**Student:** My lamp beam reaches the analyser with degree of polarisation $P$ = 0.95, its polarised part linear. I cross the analyser with that part. Crossed means dark, so the transmitted fraction should be zero.

**Lecturer:** Here is the claim to test against that. An ideal analyser passes the fraction

$$T=\frac{1+P\cos\alpha}{2}$$

of the total incident intensity. Here $\alpha$, between $0$ and $\pi$, is the angle at the centre of the Poincaré sphere between the polarised part of the light and the state that the analyser passes in full.

**Student:** Then fix the conventions first.

**Lecturer:** The transverse field has complex envelopes $E_x(t)$ and $E_y(t)$ with carrier $e^{-i\omega t}$. Angle brackets are time averages, and intensity is $\langle|E_x|^2\rangle+\langle|E_y|^2\rangle$. The Stokes parameters are

$$S_0=\langle|E_x|^2\rangle+\langle|E_y|^2\rangle,\qquad S_1=\langle|E_x|^2\rangle-\langle|E_y|^2\rangle,$$

$$S_2+iS_3=2\langle E_x^*E_y\rangle .$$

Write $\mathbf s=(S_1,S_2,S_3)/S_0$. Its length is $P$, so $\mathbf s=P\mathbf u$, where the unit vector $\mathbf u$ marks the polarised part on the sphere. For $P=0$ there is no $\mathbf u$, and the term with $\alpha$ vanishes.

## First derivation: average the transmitted field

**Lecturer:** Let the analyser pass the unit Jones vector

$$\mathbf a_J=\begin{pmatrix}\cos\beta\\ e^{i\delta}\sin\beta\end{pmatrix},\qquad 0\le\beta\le\tfrac{\pi}{2}.$$

It projects the field on this vector, so the transmitted amplitude is

$$A=\mathbf a_J^\dagger\mathbf E=\cos\beta\,E_x+e^{-i\delta}\sin\beta\,E_y .$$

**Student:** The light is partly random. Why may you work with amplitudes at all?

**Lecturer:** The projection holds at each instant. The randomness enters when I square and average:

$$\langle|A|^2\rangle=\cos^2\!\beta\,\langle|E_x|^2\rangle+\sin^2\!\beta\,\langle|E_y|^2\rangle+\sin2\beta\;\mathrm{Re}\!\left(e^{-i\delta}\langle E_x^*E_y\rangle\right).$$

Now insert $\langle|E_x|^2\rangle=(S_0+S_1)/2$, $\langle|E_y|^2\rangle=(S_0-S_1)/2$ and $\langle E_x^*E_y\rangle=(S_2+iS_3)/2$. The first two terms add up to $(S_0+S_1\cos2\beta)/2$. In the third, the real part is $(S_2\cos\delta+S_3\sin\delta)/2$. Hence

$$\langle|A|^2\rangle=\tfrac12\left[S_0+S_1\cos2\beta+S_2\sin2\beta\cos\delta+S_3\sin2\beta\sin\delta\right].$$

**Student:** I see three trigonometric factors, but no angle on a sphere.

**Lecturer:** Apply the Stokes definitions to $\mathbf a_J$ itself. Its intensity is 1, and its point on the sphere is

$$\mathbf a=(\cos2\beta,\ \sin2\beta\cos\delta,\ \sin2\beta\sin\delta),$$

a unit vector. The three factors are its components. Dividing by $S_0$ gives

$$T=\tfrac12(1+\mathbf a\cdot\mathbf s)=\tfrac12(1+P\,\mathbf a\cdot\mathbf u)=\tfrac12(1+P\cos\alpha).$$

For $P=1$ the half-angle identity turns this into $T=\cos^2(\alpha/2)$.

**Student:** For linear states I know $\cos^2\theta$, with $\theta$ the angle between the axes. Where did the half come from?

**Lecturer:** Put the light's axis along $x$, so $\mathbf u=(1,0,0)$, and set $\beta=\theta$, $\delta=0$. Then $\mathbf a=(\cos2\theta,\sin2\theta,0)$ and $\alpha=2\theta$. The half undoes that doubling, and $\cos^2(\alpha/2)=\cos^2\theta$.

## Second derivation: what a passive device can do

**Student:** Convince me without Jones projections. I distrust a proof that writes the analyser down as a formula.

**Lecturer:** Then treat it as a closed box with a detector behind it. Let $R$ be the transmitted intensity. I take $R$ to depend on the incident Stokes parameters alone. When mutually incoherent beams are superposed, their Stokes parameters add and their transmitted intensities add. Scaling a beam's intensity scales $R$ by the same factor.

**Student:** That gives you sums of beams. A linear function also needs differences.

**Lecturer:** Any four real numbers can be written as the difference of two physical Stokes vectors: add enough unpolarised light to make the first one physical, then subtract that light. Define $R$ of the difference as the difference of the two values of $R$. If $U-W=U'-W'$, then $U+W'=U'+W$, and additivity gives the same answer for both splittings. So $R$ extends to a linear function of four variables. Dividing by $S_0$,

$$T(\mathbf s)=c+\mathbf g\cdot\mathbf s,$$

with a constant $c$ and a constant vector $\mathbf g$.

**Student:** Four unknown constants. How many measurements will you ask for?

**Lecturer:** Two, plus energy conservation. An ideal analyser passes some state $\mathbf a$ in full and blocks some state $\mathbf b$ completely: $T(\mathbf a)=1$ and $T(\mathbf b)=0$. Subtracting,

$$\mathbf g\cdot(\mathbf a-\mathbf b)=1,$$

so $\mathbf g$ is not zero.

**Student:** That is one equation for the three components of $\mathbf g$. It can't fix them.

**Lecturer:** Passivity supplies the rest. Every point of the unit sphere is a possible state, and for each one $0\le T\le1$. At the two points $\pm\mathbf g/|\mathbf g|$ the transmission is $c\pm|\mathbf g|$. Both values lie between 0 and 1, so their difference obeys $2|\mathbf g|\le1$. Since $\mathbf a$ and $\mathbf b$ lie in the unit ball, $|\mathbf a-\mathbf b|\le2$. The Cauchy–Schwarz inequality then gives

$$1=\mathbf g\cdot(\mathbf a-\mathbf b)\le|\mathbf g|\,|\mathbf a-\mathbf b|\le\tfrac12\cdot2=1 .$$

**Student:** The two ends are equal, so there is no slack anywhere.

**Lecturer:** Right, and each equality tells us something:

- $|\mathbf a-\mathbf b|=2$ forces $\mathbf b=-\mathbf a$ with $|\mathbf a|=1$. The blocked state is diametrically opposite the passed one.
- Equality in Cauchy–Schwarz makes $\mathbf g$ parallel to $\mathbf a-\mathbf b=2\mathbf a$.
- $|\mathbf g|=\tfrac12$ then gives $\mathbf g=\mathbf a/2$.

From $T(\mathbf a)=1$ we get $c=1-\tfrac12=\tfrac12$. Therefore

$$T(\mathbf s)=\tfrac12(1+\mathbf a\cdot\mathbf s)=\tfrac12(1+P\cos\alpha).$$

## What each route assumes

**Student:** Isn't the second route the first in disguise?

**Lecturer:** Compare the premises.

| | Field average | Passive box |
|---|---|---|
| Analyser | Projects the field on one Jones vector, the same for every frequency in the beam | Passes one state in full, blocks another, transmits no more than it receives |
| Light | Time averages of the field products exist and are steady | Incoherent beams add in Stokes parameters and in transmitted intensity |
| Transmission law | Follows from the projected amplitude | Assumed to depend on the Stokes parameters alone |
| Blocked state | Fixed by the projection | Derived to be opposite $\mathbf a$ |

Both routes use the same Stokes definitions, and both count the whole transmitted intensity whatever its polarisation.

## The crossed analyser

**Student:** Back to my lamp. The axes are at right angles, so $\cos\alpha=0$ and half the light gets through?

**Lecturer:** The right angle is $\theta$. On the sphere $\alpha=2\theta=\pi$, so

$$T_\perp=\frac{1-P}{2},$$

which is 0.0250 for your beam.

**Student:** But the unpolarised share is $1-P$, or 0.0500. The analyser blocks the polarised part, so that whole share should leak.

**Lecturer:** Set $P=0$ in the result: unpolarised light passes with fraction $\tfrac12$. Half of your share leaks, and that is $T_\perp$.

**Student:** And if I miss the crossed position by an angle $\varepsilon$, at most a right angle?

**Lecturer:** Then $\alpha=\pi-2|\varepsilon|$, and

$$T=\frac{1-P\cos2\varepsilon}{2}=\frac{1-P}{2}+P\sin^2\varepsilon .$$

The first term is the leak at the crossed position, the second is the cost of the misalignment. With $\varepsilon$ = 5°, the second term is 0.00722 and the total is 0.0322. The two terms are equal when $\sin^2\varepsilon=(1-P)/(2P)$, which for your beam means $|\varepsilon|$ = 9.34°.

Compare the constant leak with the growing cost of misalignment, both plotted with their sum against $|\varepsilon|$ at fixed $P$ = 0.95. Below the marked angle the leak is the larger term, and beyond it the misalignment is. Where the two curves cross, the total is twice the leak.

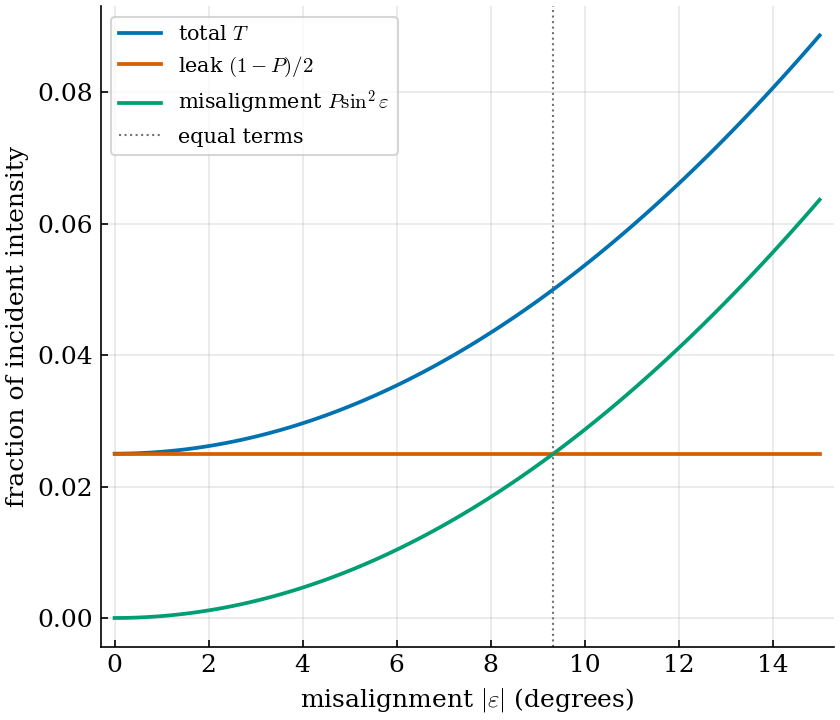

**Student:** So a dark reading that isn't zero doesn't prove the analyser is bad.

**Lecturer:** With an ideal analyser it measures the light. Turn the analyser to $\alpha=0$ and the fraction is $T_\parallel=(1+P)/2$, here 0.975. The incident intensity cancels from the contrast of the two transmitted intensities:

$$\frac{I_\parallel-I_\perp}{I_\parallel+I_\perp}=\frac{T_\parallel-T_\perp}{T_\parallel+T_\perp}=P .$$

For your lamp the bright reading is 39 times the dark one, and the contrast returns the $P$ you started with.